\section{Polar bond in cubic BN: response of the static charge}

Cubic BN has the zincblende structure: each nitrogen atom has four boron neighbours and each boron atom has four nitrogen neighbours. In the molecular model of this crystal, two energies fix how the electrons of a bond are shared. This page asks what happens to the charge on nitrogen when one parameter or condition is changed and the others are held. Each case is first argued, then calculated.

\subsection{Premises and conventions}

Every atom carries four $sp^3$ hybrids, one pointing at each neighbour. The two hybrids that point at each other along a bond are coupled. All other couplings between hybrids are dropped, so the crystal separates into independent two-level bonds. The hybrids are taken as orthonormal.

The index $a$ (anion) stands for nitrogen and $c$ (cation) for boron, and these names are kept whatever the sign of the calculated charge. The hybrid energies are $E_{h,a}<E_{h,c}$. The phases of the hybrids are chosen so that their coupling is $-V_2$ with $V_2>0$. The elementary charge is $e>0$. With
\begin{equation}
\bar E=\frac{E_{h,c}+E_{h,a}}{2},\qquad V_3=\frac{E_{h,c}-E_{h,a}}{2},
\end{equation}
the Hamiltonian of one bond, in the order nitrogen, boron, is
\begin{equation}
H=\begin{pmatrix}\bar E-V_3 & -V_2\\ -V_2 & \bar E+V_3\end{pmatrix}.
\end{equation}

\subsection{Levels, polarity and charge}

The characteristic equation is $(E-\bar E)^2=V_2^2+V_3^2$. The bond ($b$) and antibond ($ab$) levels are therefore
\begin{equation}
E_{b}=\bar E-W,\qquad E_{ab}=\bar E+W,\qquad W=\sqrt{V_2^2+V_3^2}.
\end{equation}
Let $u_a$ and $u_c$ be the bond amplitudes on nitrogen and boron. The first row of $H$ gives $(W-V_3)\,u_a=V_2\,u_c$. Squaring this and using $V_2^2=(W-V_3)(W+V_3)$ leads to
\begin{equation}
\frac{u_c^2}{u_a^2}=\frac{W-V_3}{W+V_3}.
\end{equation}
With $u_a^2+u_c^2=1$ the weights become
\begin{equation}
u_a^2=\frac{1+\alpha_p}{2},\qquad u_c^2=\frac{1-\alpha_p}{2},\qquad
\alpha_p=\frac{V_3}{\sqrt{V_2^2+V_3^2}}.
\end{equation}
The number $\alpha_p$ is the polarity. The antibond is orthogonal to the bond, so its weights are the same two numbers interchanged.

Each atom takes part in four bonds, and each bond holds two electrons. Assigning the population of a hybrid to its own atom gives nitrogen $4\times2\times u_a^2=4(1+\alpha_p)$ valence electrons. Its core has charge $(4+\Delta Z)e$, where $\Delta Z=1$ for a III--V compound. The net charge on nitrogen is
\begin{equation}
Q_a=(4+\Delta Z)e-4(1+\alpha_p)e=-Z^*e,\qquad Z^*=4\alpha_p-\Delta Z .
\end{equation}
Boron has core charge $(4-\Delta Z)e$ and $4(1-\alpha_p)$ electrons, hence the charge $+Z^*e$, and the crystal is neutral. A positive $Z^*$ means negative nitrogen.

\subsection{Reference state}

The numbers below belong to a model of cubic BN with an assumed hybrid separation $E_{h,c}-E_{h,a}=7$ eV and an assumed coupling $V_2=10$ eV. The zero of energy is the nitrogen hybrid in this reference state. Then:
\begin{itemize}
\item $V_3=3.50$ eV and $W=10.6$ eV;
\item the bond lies at $-7.09$ eV and the antibond at $14.1$ eV;
\item the polarity is $\alpha_p=0.330$, and nitrogen holds $5.32$ valence electrons;
\item the static charge number is $Z^*=0.321$.
\end{itemize}

Below, $\delta Z^*$ denotes the change of $Z^*$ from this state. It is not to be confused with the core-charge offset $\Delta Z$.

\subsection{Change 1: every bond is stretched by 2\%}

\textbf{Reasoning.} Assume that the coupling follows $V_2\propto d^{-2}$ with bond length $d$, and that the hybrid energies stay fixed. Stretching weakens the coupling, while the preference for nitrogen, $V_3$, stays. The bond electrons shift towards nitrogen, so $Z^*$ must rise. The bond--antibond splitting $2W$ must fall.

\textbf{Calculation.} Differentiating the polarity at fixed $V_3$ gives
\begin{equation}
\frac{\partial\alpha_p}{\partial\ln V_2}=-\frac{V_3V_2^2}{W^3}=-\alpha_p(1-\alpha_p^2).
\end{equation}
Since $d\ln V_2=-2\,d\ln d$,
\begin{equation}
\frac{dZ^*}{d\ln d}=8\alpha_p(1-\alpha_p^2).
\end{equation}
The slope is $2.35$, which predicts $\delta Z^*=+0.0471$ for the stated stretch. Inserting the reduced coupling, $V_2=9.61$ eV, into the full formula gives $\delta Z^*=+0.0472$. The two values agree within one per cent. The splitting falls from $21.2$ eV to $20.5$ eV.

\subsection{Change 2: the boron hybrid is raised by 1 eV}

\textbf{Reasoning.} The nitrogen hybrid and $V_2$ are held. Boron becomes less favourable for the electrons, so they move to nitrogen and $Z^*$ rises. Half of the shift enters $V_3$ and the other half enters $\bar E$. Both levels move up, and the antibond moves further because it has the larger weight on boron.

\textbf{Calculation.} From $\partial\alpha_p/\partial V_3=V_2^2/W^3$ and $\partial V_3/\partial E_{h,c}=1/2$,
\begin{equation}
\frac{\partial Z^*}{\partial E_{h,c}}=\frac{2V_2^2}{W^3}=\frac{2(1-\alpha_p^2)}{W}.
\end{equation}
This slope predicts $\delta Z^*=+0.168$. The full formula with $V_3=4.00$ eV gives $\delta Z^*=+0.164$. The full value is the smaller one, because $V_2^2/W^3$ decreases as $V_3$ grows. The bond level rises by $0.324$ eV and the antibond level by $0.676$ eV.

\subsection{Change 3: both hybrids are raised together}

\textbf{Reasoning.} A potential that is the same on both atoms gives the electrons no reason to prefer either of them. The charge should not respond.

\textbf{Calculation.} If $E_{h,a}$ and $E_{h,c}$ both increase by $t$, then $\bar E$ increases by $t$ and $V_3$ is unchanged. The two levels shift by $t$, and $\delta Z^*=0$ for every $t$. Comparison with change 2 shows that the charge responds to the difference of the hybrid energies.

\subsection{Change 4: the crystal is compressed until nitrogen is neutral}

\textbf{Reasoning.} Compression is change 1 in reverse: $V_2$ grows, sharing becomes more even and $Z^*$ falls. It does not stop at zero. With perfectly even sharing nitrogen would hold four electrons against a core charge of $5e$ and would carry $+e$. The reference nitrogen is negative, so the charge must cross zero on the way. It crosses once, because $\alpha_p$ decreases steadily with $V_2$.

\textbf{Calculation.} Neutrality requires $4\alpha_p=1$, that is $\alpha_p=1/4$. Squaring the definition of $\alpha_p$ gives $V_2^2+V_3^2=16V_3^2$, so
\begin{equation}
V_2=\sqrt{15}\,V_3,\qquad
\frac{d}{d_0}=\sqrt{\frac{V_{2,0}}{\sqrt{15}\,V_3}},
\end{equation}
where the index 0 marks the reference state and the assumed $d^{-2}$ law is used over the whole range. The coupling has to reach $13.6$ eV, which takes a bond shortening of $14.1$\%. Extending the slope of change 1 in a straight line would give $13.7$\%, which is too little.

At the neutral point the bond is still polar: nitrogen has the weight $5/8$ in it. Zero net charge and zero polarity are therefore different conditions. Under further compression $Z^*$ becomes negative and tends to $-1$ as $V_2\to\infty$. In the opposite limit, $V_2\to0$, the polarity tends to 1 and $Z^*$ to 3.

The plot below shows $Z^*$ against the relative bond length $d/d_0$, with $V_3=3.50$ eV held fixed and $V_2$ following the assumed $d^{-2}$ law from its reference value of $10$ eV. The full curve crosses zero once, at $d/d_0=0.859$, close to where the straight line from change 1 does. Under stronger compression the curve flattens towards $-1$, while the straight line continues past this limit.

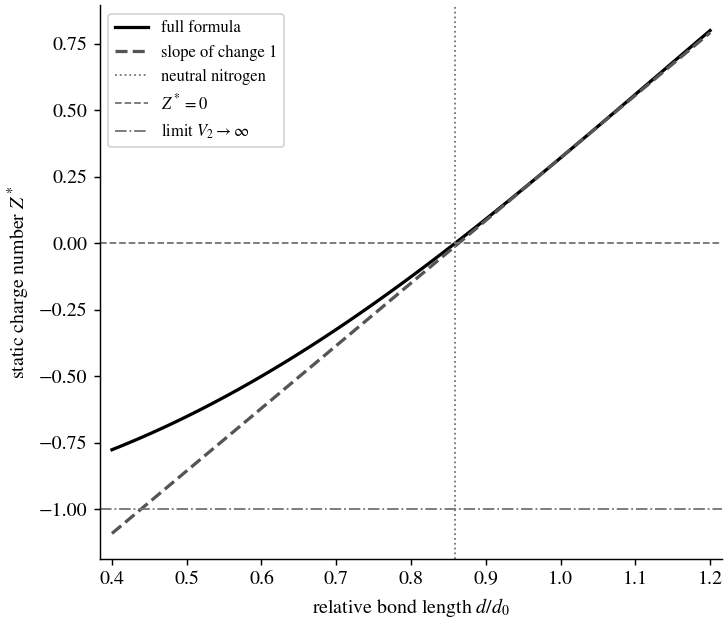

\subsection{Change 5: the core charges become those of a II--VI compound}

\textbf{Reasoning.} Move one unit of positive charge from each cation core to an anion core, and hold $V_2$ and $V_3$ at their reference values. The model crystal is then no longer BN. Its electrons stay where they were, since the bond Hamiltonian is unchanged. The anion gains a positive charge $e$, so $Z^*$ must fall by one. It would be a mistake to infer a more negative anion from the larger valence difference alone.

\textbf{Calculation.} Now $\Delta Z=2$ and
\begin{equation}
Z^*=4\alpha_p-2 .
\end{equation}
The result is $Z^*=-0.679$, hence a positively charged anion. At $\Delta Z=2$ a negative anion requires $\alpha_p>1/2$, which is twice the threshold for $\Delta Z=1$.

\subsection{Change 6: one electron is promoted in one bond}

\textbf{Reasoning.} One electron goes from the bond to the antibond of the same pair of atoms, with all parameters held. The bond orbital leans towards nitrogen and the antibond towards boron. The promotion carries negative charge from nitrogen to boron, so $Z^*$ of that nitrogen atom falls.

\textbf{Calculation.} The population of nitrogen changes by
\begin{equation}
\frac{1-\alpha_p}{2}-\frac{1+\alpha_p}{2}=-\alpha_p .
\end{equation}
Hence $\delta Z^*=-\alpha_p=-0.330$ for this nitrogen atom, and the boron partner gains the same negative charge. The energy required is $2W=21.2$ eV. In a nonpolar bond, $\alpha_p=0$, the same promotion would transfer no charge.

\subsection{Summary}

\begin{center}
\begin{tabular}{lll}
\hline
Change & Quantity affected & $\delta Z^*$ \\
\hline
1. Bonds stretched by 2\% & $V_2$ falls & $+0.0472$ \\
2. Boron hybrid up by 1 eV & $V_3$ rises & $+0.164$ \\
3. Both hybrids up together & $\bar E$ rises & $0$ \\
4. Compression to neutral nitrogen & $V_2$ rises & $-0.321$ \\
5. II--VI core charges & $\Delta Z$ rises & $-1$ \\
6. One electron promoted & occupation & $-0.330$ \\
\hline
\end{tabular}
\end{center}

To predict the sign in a new case, ask first whether the ratio $V_3/V_2$ changes. If it rises, electrons move to the anion; if it falls, they move back. Then check whether the core charges or the occupations have changed, since these alter the net charge even at fixed polarity.